Near-degeneracy of 2s² and 2p² in Be-like ions

1. Premises

Four electrons are bound to a fixed point nucleus of charge Z. Atomic units are used: energies in hartree (Eh), lengths in Bohr radii. α is the fine-structure constant. The worked case is C²⁺, Z = 6. In scaled coordinates ρ = Zr the nonrelativistic Hamiltonian is

H = Z²(H₀ + V/Z),   H₀ = Σᵢ (−∇ᵢ²/2 − 1/ρᵢ),   V = Σ(i<j) 1/ρᵢⱼ.   (1)

The perturbation parameter is 1/Z, and a level has the expansion E = E₀Z² + E₁Z + E₂ + … . The Coulomb energies below are of first order in 1/Z. The eigenvectors, and the weights, angular averages and radiative shifts computed from them, are of zeroth order in 1/Z, with unscreened hydrogenic orbitals. Section 4 adds a radiative term, and section 5 adds the Dirac terms of relative order (Zα)².

The lowest level of H₀ has two electrons in 1s and two in the shell n = 2:

E₀ = −2(1/2) − 2(1/8) = −5/4.

It is isolated, since raising one electron to n = 3 costs 1/8 − 1/18 = 5/72. The orbitals 2s and 2p are degenerate, so the two outer electrons share 8 spin orbitals and the level contains 28 states. These form the n = 2 complex.

V conserves parity, total orbital angular momentum and total spin. The 2s2p states are odd. The even terms are 2s² ¹S and 2p² ¹S, ³P, ¹D. The ¹S block therefore has two members,

|s⟩ = |1s² 2s² ¹S⟩,   |p⟩ = |1s² 2p² ¹S⟩.

The model is V restricted to these two states.

2. Matrix elements

Radial part. The reduced radial functions, normalised by ∫u² dρ = 1, are

u(1s) = 2ρ exp(−ρ),
u(2s) = ρ(1 − ρ/2) exp(−ρ/2)/√2,
u(2p) = ρ² exp(−ρ/2)/(2√6).

Let μ be the cosine of the angle between two electrons, and ρ₋ and ρ₊ the smaller and the larger of their radii. With Legendre polynomials Pₖ,

1/ρ₁₂ = Σₖ (ρ₋ᵏ/ρ₊ᵏ⁺¹) Pₖ(μ).

Each multipole k brings an integral ∫∫ f(ρ₁) f′(ρ₂) ρ₋ᵏ/ρ₊ᵏ⁺¹ dρ₁ dρ₂ over two radial densities f and f′. For orbitals i and j, the direct integral Fᵏ(i,j) has f = u(i)² and f′ = u(j)². The exchange integral Gᵏ(i,j) has f = f′ = u(i)u(j).

For G¹(2s,2p) the density is f = ρ³(2 − ρ) exp(−ρ)/(8√3). The integral of f(t)/t² from t = ρ to ∞ is −ρ² exp(−ρ)/(8√3). The two orderings of the radii contribute equally, so

G¹(2s,2p) = (1/96) ∫₀^∞ ρ⁶(ρ − 2) exp(−2ρ) dρ = (1/96)(7!/2⁸ − 2·6!/2⁷) = 45/512.

The same steps give the other integrals:

F⁰(1s,1s) = 5/8
F⁰(1s,2s) = 17/81,   G⁰(1s,2s) = 16/729
F⁰(1s,2p) = 59/243,   G¹(1s,2p) = 112/3⁷
F⁰(2s,2s) = 77/512
F⁰(2p,2p) = 93/512,   F²(2p,2p) = 45/512

Angular part. Averages over the directions of the outer pair are ⟨…⟩ = (1/2)∫ … dμ, from −1 to 1. The normalised angular factor is 1 for 2s² and √3 μ for 2p² ¹S; the sign of the latter fixes the phase of |p⟩. The ³P factor is the vector product of the two unit vectors, with normalised square (3/2)(1 − μ²). Hence:

- between |s⟩ and |p⟩, the single multipole k = 1 contributes, with ⟨√3 μ P₁⟩ = 1/√3;
- in 2p² ¹S, k = 0 has weight 1 and k = 2 has weight ⟨3μ² P₂⟩ = 2/5;
- in 2p² ³P, k = 0 has weight 1 and k = 2 has weight ⟨(3/2)(1 − μ²) P₂⟩ = −1/5.

Core. An outer electron nl has a direct interaction with both 1s electrons and an exchange interaction with the one of equal spin:

I(nl) = 2F⁰(1s,nl) − Gˡ(1s,nl)/(2l + 1).

The core adds nothing to the off-diagonal element, because |s⟩ and |p⟩ differ in both outer orbitals.

In the basis |s⟩, |p⟩ the block is, row by row,

V = [ a, v ; v, b ],   (2)

a = F⁰(1s,1s) + 2I(2s) + F⁰(2s,2s) = 1.5710,
b = F⁰(1s,1s) + 2I(2p) + F⁰(2p,2p) + (2/5)F²(2p,2p) = 1.7788,
v = G¹(2s,2p)/√3 = 15√3/512 = 0.05074.

The diagonal gap is

Δ = b − a = 928/3⁸ + 17/256 = 0.2078.

Its first term comes from the core and its second from the repulsion within the outer pair.

3. Solution of the two-level model

The secular equation (a − E₁)(b − E₁) = v² has the roots

E₁± = (a + b ± Ω)/2,   Ω = √(Δ² + 4v²) = 0.2313.   (3)

Thus E₁⁻ = 1.5593 and E₁⁺ = 1.7906. Mixing lowers the first-order coefficient from 1.5710 to 1.5593.

The lower eigenvector is

|Ψ⟩ = cos θ |s⟩ − sin θ |p⟩,   tan 2θ = 2v/Δ,   θ = 0.227 rad.

The weight of 2p² in it is

w₀ = sin²θ = (1 − Δ/Ω)/2 = 0.0507,   (4)

about 5 percent. The coupling Zv and the gap ZΔ scale alike, so w₀ does not depend on Z.

The minus sign in |Ψ⟩ correlates the directions of the outer electrons. Each configuration alone has ⟨μ⟩ = 0. The radial overlap is ∫u(2s)u(2p) dρ = −√3/2, and the cross term gives

⟨μ⟩ = −2 sin θ cos θ (1/√3)(3/4) = −(√3/4) sin 2θ = −0.190.

In the lower state the pair is thus shifted towards opposite sides of the nucleus.

For C²⁺ the series E₀Z² + E₁Z gives:

- energy of 2s² alone: -35.5740 Eh;
- energy of the mixed state: -35.6444 Eh;
- lowering Z(a − E₁⁻): 1.91 eV;
- separation ZΩ of the two ¹S levels: 37.8 eV.

4. Lamb shift of the mixed state

The radiative term of the model is the leading logarithm of the one-electron self-energy, for Zα ≪ 1. It acts as a contact potential:

U = C Σᵢ δ³(rᵢ),   C = (4/3) α³ Z ln[1/(Zα)²].

The hydrogenic density at the nucleus is Z³/(πn³) for ns and zero for 2p. One 2s electron is therefore shifted by

Λ = α³Z⁴ ln[1/(Zα)²]/(6π),   (5)

one 1s electron by 8Λ, and a 2p electron not at all.

U is a one-electron operator, so it has no element between configurations that differ in two orbitals. Its diagonal elements are 16Λ + 2Λ in |s⟩ and 16Λ in |p⟩. The common core part 16Λ shifts both levels equally. The rest replaces a by a + η in (2), with η = 2Λ/Z. The lower root becomes

E₁⁻(η) = [a + η + b − √((Δ − η)² + 4v²)]/2
= E₁⁻ + (1 − w₀)η − v²η²/Ω³ + … .   (6)

Multiply by Z and restore the core part. To first order in U,

δE = 16Λ + 2Λ(1 − w₀).   (7)

The Lamb shift of the 2s pair is reduced in proportion to the weight of 2p². The factor 1 − w₀ = 0.9493 is independent of the strength C. The trace of the block is unchanged by mixing, so the upper ¹S level receives the missing 2Λw₀.

For C²⁺ the leading-logarithm operator gives:

- Λ = 4.55 meV;
- shift of the outer pair without mixing, 2Λ = 9.10 meV;
- shift of the outer pair with mixing, 2Λ(1 − w₀) = 8.64 meV;
- reduction, 2Λw₀ = 0.461 meV.

The reduction is the fraction w₀/9 = 0.563 percent of the unmixed four-electron shift 18Λ. Here η = 5.57 × 10⁻⁵, and the quadratic term of (6) is, in magnitude, 1.2 × 10⁻⁵ times the linear one.

5. Dirac splitting: three levels

Add the one-electron Dirac corrections and keep the Coulomb integrals of section 2. Both 1/Z and (Zα)² are treated to first order, with their ratio left free. An orbital with quantum numbers n and j shifts by

−[α²Z⁴/(2n³)] [1/(j + 1/2) − 3/(4n)].

In units of α²Z⁴ this is −1/8 for 1s, −5/128 for 2s and 2p₁/₂, and −1/128 for 2p₃/₂. So 2s and 2p₁/₂ stay degenerate, and each 2p₃/₂ electron lies higher by α²Z⁴/32. In units of Z, the scale of the Coulomb block, a 2p₃/₂ pair is raised by

x = α²Z³/16.   (8)

Parity and the total angular momentum J are still conserved. The even J = 0 block has three members: |s⟩, |p⟩ and 2p² ³P₀. The Dirac term is diagonal in the jj basis |s⟩, |1⟩, |3⟩, where |1⟩ has the outer pair (2p₁/₂)² and |3⟩ has (2p₃/₂)².

The change of basis follows from the operator Σ l·s of the outer pair. It equals −2 in |1⟩ and +1 in |3⟩, and its mean in a spin singlet is zero. The weights in |p⟩ are therefore 1/3 and 2/3. With a choice of phases,

|p⟩ = (|1⟩ + √2 |3⟩)/√3,   |³P₀⟩ = (√2 |1⟩ − |3⟩)/√3.

Define

g = G¹(2s,2p)/3 = 15/512,   h = F²(2p,2p)/5 = 9/512,   A = Δ − 2h = 0.1727.

Measured from a, the Coulomb energies are A + 2h for |p⟩ and A − h for ³P₀, and the coupling is v = √3 g. In the jj basis the block becomes

M = [ 0, g, √2 g ; g, A, √2 h ; √2 g, √2 h, A + h + x ].   (9)

If λ is its lowest eigenvalue, the energy is

E = −(5/4)Z² + (a + λ)Z − (21/64)α²Z⁴,

where the last term is the Dirac shift of 1s² 2s².

Closed form. Put m = (tr M)/3, subtract it from the diagonal to obtain the traceless matrix N, and put q = √(tr N²/6). The eigenvalues y of N obey y³ − 3q²y − det N = 0. The substitution y = 2q cos φ gives cos 3φ = det N/(2q³), and the lowest root is

λ = m + 2q cos[(1/3) arccos(det N/(2q³)) + 2π/3].   (10)

The first two rows of the eigenvalue equation fix the eigenvector:

(cₛ, c₁, c₃) ∝ ( g(A − h − λ), −(g² + hλ), [g² + λ(A − λ)]/√2 ).   (11)

After normalisation, the weights of the two 2p pairs are w₁ = c₁² and w₃ = c₃², with sum w = w₁ + w₃. U is diagonal in this basis too, so (7) holds with w in place of w₀.

Limit x = 0. The state ³P₀ decouples and section 3 is recovered: a + λ = E₁⁻, w₁ = w₀/3 and w₃ = 2w₀/3.

Limit x → ∞. The third row of the eigenvalue equation reads

c₃ = −√2 (g cₛ + h c₁)/(A + h + x − λ).

Since λ ≤ 0, the amplitude c₃ vanishes as 1/x, and (2p₃/₂)² drops out. What remains is a two-level problem with gap A and coupling g:

λ∞ = [A − √(A² + 4g²)]/2,   w∞ = [1 − A/√(A² + 4g²)]/2 = 0.0265.   (12)

This is about half of w₀. The Dirac splitting removes (2p₃/₂)², while (2p₁/₂)² stays mixed in and still reduces the 2s Lamb shift.

The scale of the crossover is set by x = Δ, that is, by Z = (16Δ/α²)^(1/3) = 40. For C²⁺, x/Δ = 0.0035, and w moves from 5.07 to 5.05 percent.

Values of the model (9), from (10) and (11), with the limiting cases in the first and last rows:

Case | x | a + λ | w₁ (percent) | w₃ (percent) | Lamb factor 1 − w
no splitting | 0 | 1.5593 | 1.69 | 3.38 | 0.9493
Z = 6 | 7.19 × 10⁻⁴ | 1.5593 | 1.69 | 3.36 | 0.9495
Z = 14 | 0.00913 | 1.5596 | 1.73 | 3.11 | 0.9517
Z = 26 | 0.0585 | 1.5608 | 1.89 | 2.06 | 0.9605
Z = 42 | 0.247 | 1.5631 | 2.20 | 0.70 | 0.9710
Z = 74 | 1.35 | 1.5653 | 2.52 | 0.06 | 0.9742
large splitting | ∞ | 1.5662 | 2.65 | 0 | 0.9735

Down the table w₃ falls and w₁ rises. Their sum is not monotonic: at Z = 74 it lies below w∞.

The total 2p² weight w drops to about half in a single step, from w₀ = 5.07 percent towards w∞ = 2.65 percent, and has made most of the descent by x = Δ. The figure shows w and its parts w₁ and w₃ against the splitting x, from (10) and (11) with A, g and h held fixed. C²⁺ lies on the plateau before the step; beyond the step w₃ dies out before w₁ has reached its limit, so w passes through a shallow minimum and approaches w∞ from below.

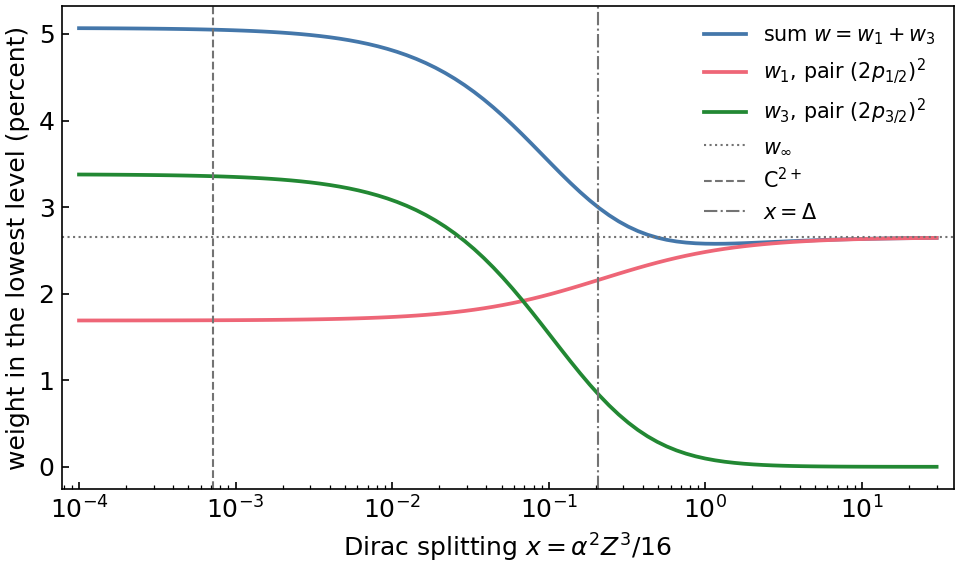

6. Comparison with the general statement

Degenerate perturbation theory states the following. Let H₀ have an isolated eigenvalue E₀ of finite multiplicity, with projector Π. Let V be bounded relative to H₀, as the Coulomb repulsion is. Then the levels of H₀ + εV that emerge from E₀ are E₀ + εE₁ + O(ε²), where the values E₁ are the eigenvalues of ΠVΠ. If such a value is simple within its symmetry block, the eigenstate tends to the corresponding eigenvector of ΠVΠ as ε → 0.

Energy. With ε = 1/Z, matrix (2) is the whole ¹S block of ΠVΠ. So E₁⁻ is the coefficient E₁ of the full four-electron Hamiltonian (1), and w₀ is the limit of its 2p² weight as Z → ∞. Enlarging the basis changes neither number. The single-configuration value a is not an eigenvalue, since v ≠ 0, and the energy built on it is too high by an amount that grows linearly with Z.

Order in Z. A state outside the complex has a coupling of order Z and a gap of order Z². Its amplitude is of order 1/Z, and its energy contribution, of order Z⁰, belongs to E₂. Inside the complex the gap is itself of order Z. Expanding (3) in the coupling gives

Z(a − E₁⁻) = Z(v²/Δ − v⁴/Δ³ + …),

in which every term belongs to E₁. The first term alone gives v²/Δ = 0.01239, against the closed-form value a − E₁⁻ = 0.01173.

Radiative shift. Let a one-electron operator be diagonal in the occupied orbitals, with shifts Λ(i). To first order it moves a level by Σᵢ nᵢΛ(i), where nᵢ is the mean occupation of orbital i. The model has occupations 2, 2(1 − w), 2w₁ and 2w₃ for 1s, 2s, 2p₁/₂ and 2p₃/₂, so

δE = 2Λ(1s) + 2(1 − w)Λ(2s) + 2w₁Λ(2p₁/₂) + 2w₃Λ(2p₃/₂).

For the contact operator this is (7), with w in place of w₀. The 2s occupation that multiplies Λ(2s) is 2 for the single configuration, 1.899 in the three-level model of C²⁺, and 1.947 once (2p₃/₂)² has been removed.